SQUARE AND ELONGATED STRAINED ISLANDS

Conventions and premises
- A coherent island with a flat top sits on a thick, elastically isotropic substrate (shear modulus μ, Poisson ratio ν). Its height h is fixed.
- s and t are the side lengths measured at half height. The facets have slope m, so each covers the width b = h/m in projection.
- The misfit stress in the unrelaxed island is σ, equal along both sides. The slope is small, and the island acts on the substrate through the in-plane force per area σ·∇h(x,y).
- Surface energies do not depend on strain.
- Energies are counted from the unrelaxed coherent island. Negative elastic energy means relaxation. ln is the natural logarithm, e its base.

PROBLEM 1. Relaxation of a long ribbon

A ribbon runs along y and has width s ≫ b. Find its elastic relaxation energy per length.

Solution.
Start from the Cerruti solution. A tangential point force P along x displaces the surface along x by

u = P/(2πμ) · [(1−ν)/r + νx²/r³].

Integrate over a line of such forces along y and take the difference between two distances x₁ and x₂. The integral of νx²/r³ over y is 2ν at either distance and cancels. The integral of 1/r₁ − 1/r₂ is 2 ln(x₂/x₁). The response to a unit line force is therefore

g(x) = −(1−ν)/(πμ) · ln|x| + constant.

The force per area is f = +σm on the left facet and −σm on the right one. Per length of ribbon the two forces are +σh and −σh. Their sum is zero, so the constant in g drops out.

In linear elasticity the stored energy is half the work done by the fixed forces. The net energy per length is

W = −½ ∬ f(x) f(x′) g(x−x′) dx dx′.

Two averages of the logarithm are needed.

Same facet: the separation r of two random points has density 2(b−r)/b², hence
⟨ln r⟩ = ln b − 3/2.

Opposite facets: the separation is s + x − x′, with ⟨(x−x′)²⟩ = b²/6, hence
⟨ln⟩ = ln s − b²/(12s²) + higher orders in b/s.

Keep ln s. Two same-facet terms enter with a plus sign, two cross terms with a minus sign:

W = (1−ν)σ²h²/(2πμ) · [2(ln b − 3/2) − 2 ln s].

With b = h/m this becomes

W = −c h² ln(s/(φh)), c = (1−ν)σ²/(πμ), φ = e^(−3/2)/m.

The sign of σ drops out: tension and compression give the same W.

PROBLEM 2. Energy per volume of a rectangle

Let γf, γt, γi and γs be the energies per area of facet, island top, interface and bare substrate. Find the surface energy of the ribbon, then assemble the energy of an s × t island.

Solution.
Per length, the ribbon has two facets of true width h√(1+m²)/m, a top of width s−b and a base of width s+b. The base replaces bare substrate by interface. The sum is

2γf h√(1+m²)/m + γt(s−b) + (γi−γs)(s+b) = s(γt+γi−γs) + 2hΓ,

Γ = [γf√(1+m²) − ½(γs+γt−γi)]/m.

Γ is the edge energy per length and per height.

Model for the rectangle: each pair of opposite edges carries, per length, the energy of an infinite pair at the same separation. Corner terms and the coupling between the two pairs are left out. The volume is V = hst.

The pair at separation s has length t. It contributes

t·[2hΓ − c h² ln(s/(φh))]/(hst) = [A − c h ln(s/(φh))]/s, A = 2Γ.

The other pair gives the same expression in t. The flat areas add (γt+γi−γs)/h, which is constant at fixed h and is dropped. Thus

G/V = [A − c h ln(s/(φh))]/s + [A − c h ln(t/(φh))]/t.

PROBLEM 3. The best square

The island may exchange material at fixed h. Find the sides that minimise G/V.

Solution.
Each side enters through the same function F(s) = [A − c h ln(s/(φh))]/s. Its derivative is

F′(s) = −[A − c h ln(s/(φh)) + c h]/s².

It vanishes at ln(s/(φh)) = 1 + A/(ch), that is, at

s₀ = e φ h exp(A/(ch)).

In terms of s₀,

F(s) = −(ch/s)·[1 + ln(s/s₀)], F′(s) = ch·ln(s/s₀)/s².

F falls for s < s₀ and rises for s > s₀, so s₀ is its single minimum. The two sides are independent here, so the square s = t = s₀ has the lowest G/V of all rectangles. Its value is −2ch/s₀.

PROBLEM 4. When the square becomes unstable

Now the volume is fixed as well. Put s = a·exp(u) and t = a·exp(−u), so that st = a². Find the size at which the square u = 0 loses stability.

Solution.
Let L = ln(a/s₀). Inserting both sides into F gives

G/V = −(ch/a)·[exp(−u)(1+L+u) + exp(u)(1+L−u)]
= −(2ch/a)·[(1+L) cosh u − u sinh u].

This is even in u, so the square is stationary at every size. The second derivative at u = 0 is

d²(G/V)/du² = −(2ch/a)·(L − 1).

It is positive for L < 1 and negative for L > 1. The square becomes unstable to elongation at

a = e·s₀, volume V_c = e²s₀²h.

Between s₀ and e·s₀ a square is larger than the best square, yet stable against a change of shape at fixed volume.

PROBLEM 5. The elongated shape

Find the minimum of G/V at fixed volume for a > e·s₀, and the two sides as functions of the aspect ratio r = s/t.

Solution.
The first derivative is

d(G/V)/du = (2ch/a)·sinh u·(u coth u − L).

For u > 0 the function u coth u has the derivative (sinh 2u − 2u)/(2 sinh²u) > 0. It rises from 1 without bound.
- L ≤ 1: G/V rises for all u > 0. The square is the single minimum.
- L > 1: there is one root u* > 0 of u coth u = L. G/V falls up to u* and rises beyond it. The minima are at ±u*, the same shape turned by 90°.

For small u, u coth u = 1 + u²/3 + …, so u*² ≈ 3(L−1) just above the threshold. The elongation starts continuously from zero.

Now use r = exp(2u*):

ln(t/s₀) = L − u* = 2u*/(exp(2u*) − 1) = ln r/(r−1).

Hence

t = s₀ r^(1/(r−1)), s = r t = s₀ r^(r/(r−1)).

Values in units of s₀:

r = 2: t = 2, s = 4, a = 2.83
r = 4: t = 1.59, s = 6.35, a = 3.17
r = 16: t = 1.20, s = 19.2, a = 4.81

For r → 1 both sides tend to e·s₀, the threshold of Problem 4. The derivative of ln r/(r−1) has the sign of 1 − 1/r − ln r, which is negative for r > 1. So the narrow side shrinks as the island grows, from e·s₀ towards s₀. The added material goes into length.

The two sides coincide up to a = e·s₀ and then separate continuously, the long side rising steeply while the narrow side falls towards s₀. Plotted are the sides of the shape with the lowest G/V at fixed volume against the size a = √(st), all in units of s₀ and at fixed h, together with the square of the same volume.

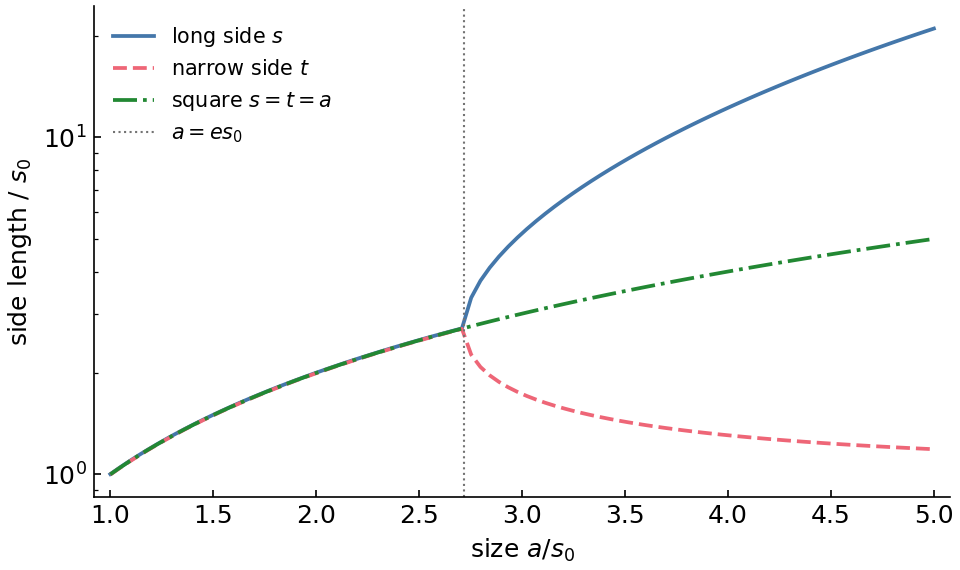

The gain over the square of the same volume follows from L = u* coth u*:

ΔG/V = −(2ch/a)·[cosh u* + u*/sinh u* − 1 − u* coth u*].

PROBLEM 6. A model CoSi₂ island on Si

Apply the result to an epitaxial CoSi₂ island on Si. Assumed model parameters: height h = 10 nm, misfit stress of magnitude σ = 2 GPa, edge energy Γ = 0.2 J/m², facet slope m = 0.4. The substrate constants are compiled values (Oses 2018): C11 = 165.64 GPa, C12 = 63.94 GPa, C44 = 79.51 GPa.
(a) Find s₀ and the side at which the square becomes unstable.
(b) Find the shape of an island with √(st) = a = 1000 nm.

Solution.
(a) The model needs an isotropic substrate. Take the Voigt averages:

μ = (C11 − C12 + 3C44)/5 = 68.0 GPa
κ = (C11 + 2C12)/3 = 97.8 GPa
ν = (3κ − 2μ)/(6κ + 2μ) = 0.218

Then

c = (1−ν)σ²/(πμ) = 1.46 × 10⁷ J/m³
ch = 0.146 J/m²
A/(ch) = 2Γ/(ch) = 2.73
φ = e^(−3/2)/m = 0.558

The best square has the side

s₀ = e φ h exp(A/(ch)) = 233 nm,

and the square becomes unstable at

e·s₀ = 634 nm, V_c = 4.02 × 10⁶ nm³.

(b) The given a exceeds e·s₀, so the island elongates:

L = ln(a/s₀) = 1.46
u coth u = L gives u* = 1.22
r = exp(2u*) = 11.6
long side s = 3400 nm
narrow side t = 294 nm

The energy changes by ΔG/V = −5.27 × 10⁴ J/m³ relative to the square of equal volume.

Check of the premise b ≪ t: the facet width is b = 25 nm. The leading term dropped in Problem 1 is b²/(12t²) = 6.03 × 10⁻⁴, to be compared with ln(t/(φh)) = 3.96.

These lengths and energies belong to the model island with the assumed h, σ, Γ and m. Since c grows as σ², the exponent A/(ch) varies as Γ/(σ²h). At fixed h, Γ and m, a larger misfit stress therefore lowers both s₀ and the threshold e·s₀.